OFFICE HOURS: THE SLOPE OF REGROWTH WHEN ATOMS ALSO JUMP BACK

Lecturer: We take a planar (100) interface between amorphous and crystalline silicon, both solid, at fixed pressure. The laser enters by setting the interface temperature T, and nothing else. One rearrangement moves material from the amorphous to the crystalline side. Per rearrangement, let

ΔG = G(amorphous) − G(crystal)
ΔH = H(amorphous) − H(crystal)
ΔS = S(amorphous) − S(crystal)

so that ΔG = ΔH − TΔS. We take ΔG and ΔH positive: they are the free energy and the enthalpy released. I write k for the Boltzmann constant, β = 1/(kT) and x = ΔG/(kT). The apparent activation energy is the negative slope of ln v against β:

Eapp = −d ln v/dβ = kT² d ln v/dT.

Student: And my claim is that this slope is the barrier. Why would I need four problems before a number?

Lecturer: Because the slope belongs to a difference of two rates. Let us find the difference first.

PROBLEM 1. THE NET VELOCITY

Forward and reverse rearrangements pass through the same saddle state, with the same attempt frequency ν and the same number of sites. The forward barrier has enthalpy E and entropy S‡. Each net rearrangement per site advances the interface by a length λ. Find v.

Solution.

Lecturer: Seen from the amorphous side, the saddle lies higher by the free energy E − TS‡. The forward rate per site is therefore

r₊ = ν exp(S‡/k) exp(−E/kT).

Seen from the crystal, how high is the saddle?

Student: The crystal lies lower by ΔG, so the climb is E − TS‡ + ΔG. That gives

r₋ = r₊ exp(−ΔG/kT).

Lecturer: Now subtract and multiply by λ:

v = λ(r₊ − r₋) = v0 exp(−E/kT) [1 − exp(−ΔG/kT)], with v0 = λν exp(S‡/k).

Student: Could I give the reverse jump a prefactor of its own?

Lecturer: Set ΔG = 0. The two phases are then in equilibrium and v has to vanish. With r₋ = c r₊ exp(−ΔG/kT), it vanishes there if c = 1 and for no other c. From here on, v0 and E are taken as independent of temperature.

PROBLEM 2. HOW THE DRIVING TERM CHANGES WITH TEMPERATURE

Find dx/dβ at fixed pressure, without assuming that ΔG is constant.

Solution.

Student: x equals βΔG, so the derivative is ΔG. Done?

Lecturer: That holds if ΔG does not depend on T. In general the product rule leaves a second term:

dx/dβ = ΔG + β dΔG/dβ.

At fixed pressure dΔG/dT = −ΔS, and dT/dβ = −kT². What does the second term become?

Student: β × (−ΔS) × (−kT²) = TΔS. So dx/dβ = ΔG + TΔS, and that is ΔH.

Lecturer: This is the Gibbs–Helmholtz relation:

dx/dβ = ΔH.

Student: I used ΔS as if it were a constant. What if the two phases have different heat capacities?

Lecturer: You used dΔG/dT = −ΔS at the temperature in question, and this needs no constant ΔS. Take a constant heat capacity difference C and a reference temperature T₁:

ΔH = H₁ + C(T − T₁)
ΔS = S₁ + C ln(T/T₁).

Then ΔG/T = ΔH/T − ΔS, and its temperature derivative is

C/T − ΔH/T² − C/T = −ΔH/T².

The two heat capacity terms cancel. Multiplying by −T² returns ΔH, taken at the temperature T.

PROBLEM 3. THE APPARENT ACTIVATION ENERGY

Combine Problems 1 and 2 into Eapp.

Solution.

Lecturer: Take the logarithm of the velocity:

ln v = ln v0 − βE + ln[1 − exp(−x)].

The first term has no slope, and the second has slope −E. Do the third.

Student: By the chain rule,

d/dβ ln[1 − exp(−x)] = exp(−x)/[1 − exp(−x)] × dx/dβ.

Multiplying numerator and denominator by exp(x) turns the fraction into 1/[exp(x) − 1]. With dx/dβ = ΔH the term is ΔH/[exp(x) − 1].

Lecturer: Add the terms and reverse the sign:

Eapp = E − ΔH/[exp(ΔG/kT) − 1].

Student: I distrust the minus sign. Reverse jumps are an obstacle. Shouldn't an obstacle raise the apparent barrier?

Lecturer: Follow the bracket 1 − exp(−x) on cooling. Cooling raises β, and since dx/dβ = ΔH is positive, x grows. What does the bracket do?

Student: It grows too. So the forward factor falls on cooling while the bracket rises, and v falls less steeply than the forward factor alone. The slope is smaller. Fine, the minus stays.

PROBLEM 4. TWO BARRIERS AND A SLOPE BELOW BOTH

Write Eapp in terms of the slopes of the two separate rates. Find its limits for strong and weak driving, and the condition under which it vanishes.

Solution.

Student: Here is my real objection. The forward rate has slope energy E. The reverse rate is r₊ exp(−x), so its slope energy is E + ΔH. How can any mean of E and E + ΔH lie below E?

Lecturer: Compute the weights. Since v is proportional to r₊ − r₋,

Eapp = [r₊E − r₋(E + ΔH)]/(r₊ − r₋) = w₊E − w₋(E + ΔH),

w₊ = 1/[1 − exp(−x)],
w₋ = 1/[exp(x) − 1].

Student: w₊ − w₋ = 1, so this collapses to E − w₋ΔH, the same result as before. And the larger slope energy enters with a negative weight.

Lecturer: That answers your objection: a mean with positive weights lies between its members, while this combination has one negative weight. Now the limits. For x → ∞, w₋ → 0 and Eapp → E. For x → 0, the product x w₋ → 1, so the correction approaches ΔH/x = ΔH kT/ΔG.

Student: That grows without bound as ΔG goes to zero. Then Eapp must pass through zero somewhere?

Lecturer: If the driving term becomes small enough, yes. Set E = ΔH/[exp(x) − 1] and solve:

x* = ln(1 + ΔH/E).

For x above x*, Eapp is positive and heating speeds up regrowth. For x below x*, Eapp is negative and heating slows it. With constant ΔH, x rises steadily with β, so x* is crossed at most once, and v has its maximum there.

PROBLEM 5. LASER-HEATED (100) SILICON AT 1250 K

A model (100) silicon layer regrows at a laser-held interface temperature of 1250 K. The assumed parameters are E = 2.7 eV, ΔH = 0.12 eV, ΔS = 0.2 k and v0 = 3 × 10⁶ m/s, all constant between 1200 K and 1300 K.

(a) Find Eapp at 1250 K.
(b) Compare it with the slope from two laser anneals, at 1200 K and 1300 K.
(c) Find the prefactor of the Arrhenius line that touches the curve at 1250 K.

Solution.

(a) Student: First the free energy:

ΔG = ΔH − TΔS = 0.0985 eV.

With kT = 0.108 eV this gives x = 0.914.

Lecturer: How often does the model jump back?

Student: r₋/r₊ = exp(−x) = 0.401. The weight is w₋ = 1/[exp(x) − 1] = 0.669, and the correction is w₋ΔH = 80.3 meV. Therefore

Eapp = 2.7 eV − 0.0803 eV = 2.620 eV.

Lecturer: Check the sign condition from Problem 4.

Student: x* = ln(1 + ΔH/E) = 0.0435. The model has a larger x, so Eapp is positive and regrowth still speeds up on heating.

The curve of Eapp runs close to the barrier E at large x, bends down as x becomes smaller, and passes through zero at x*. It is plotted against x, with E = 2.7 eV and ΔH = 0.12 eV held fixed.

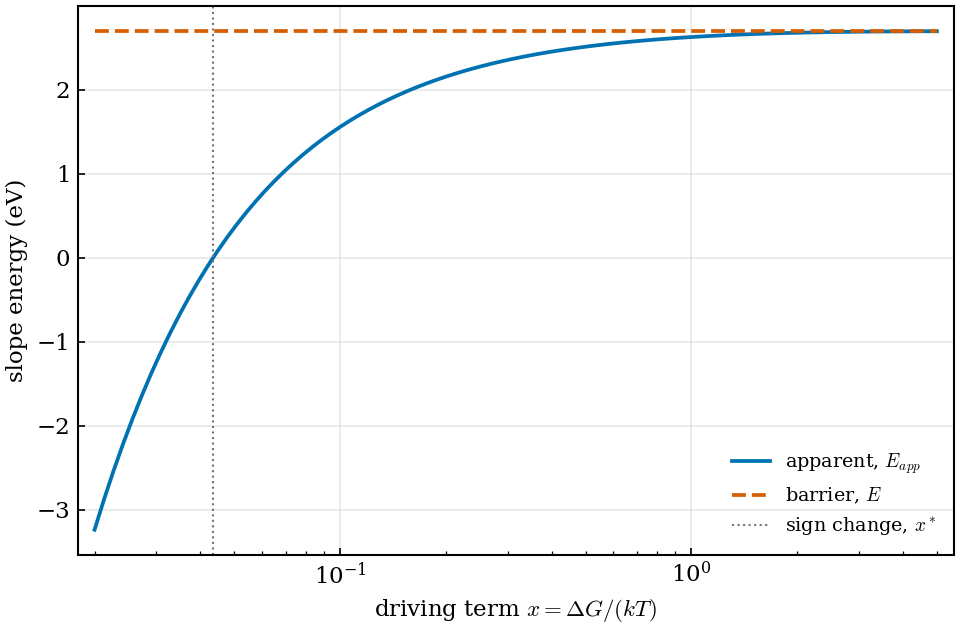

Lecturer: And if you had put ΔG in the numerator, as you first wanted in Problem 2?

Student: The correction would be w₋ΔG = 65.9 meV. I would have missed w₋TΔS = 14.4 meV.

(b) Student: A derivative is all very well, but two anneals give me two velocities. Where is my tangent?

Lecturer: You get a secant. The velocity law gives

v(1200 K) = 8474 nm/s
v(1300 K) = 5.949 × 10⁴ nm/s.

With T₁ the lower and T₂ the higher of these two temperatures, the secant energy is

Esec = k ln[v(T₂)/v(T₁)]/(1/T₁ − 1/T₂) = 2.620 eV.

Student: It differs from the tangent value by 0.14 meV. That is less than the correction for reverse jumps, so the two anneals do reveal the correction in this model.

Lecturer: They reveal it once E is known separately. From the slope alone you obtain E by adding the correction back, and for that you need ΔG and ΔH.

(c) Student: Suppose I ignore all this and fit a plain line, v = A exp(−Eapp/kT), touching the curve at 1250 K. I get a slightly wrong barrier. Does the prefactor at least survive?

Lecturer: Equate the line and the velocity law at the point of contact:

A = v exp(Eapp/kT) = v0 [1 − exp(−x)] exp{−ΔH/(kT[exp(x) − 1])}.

Both factors behind v0 are below one when ΔG and ΔH are positive. Put in the numbers.

Student: The bracket is 0.599, the exponential is 0.475, and their product is A/v0 = 0.284. So A = 8.53 × 10⁵ m/s instead of 3 × 10⁶ m/s.

Lecturer: Reverse jumps lower both fitted constants. The pair A and Eapp reproduces v at the point of contact. If you combine the fitted A with the true barrier E, the velocity there comes out too small by the factor exp[−(E − Eapp)/kT], which is the exponential you just computed.

Student: So the slope is the barrier minus the enthalpy released, weighted by the reverse share of the net rate. For this model at 1250 K, that is 2.620 eV.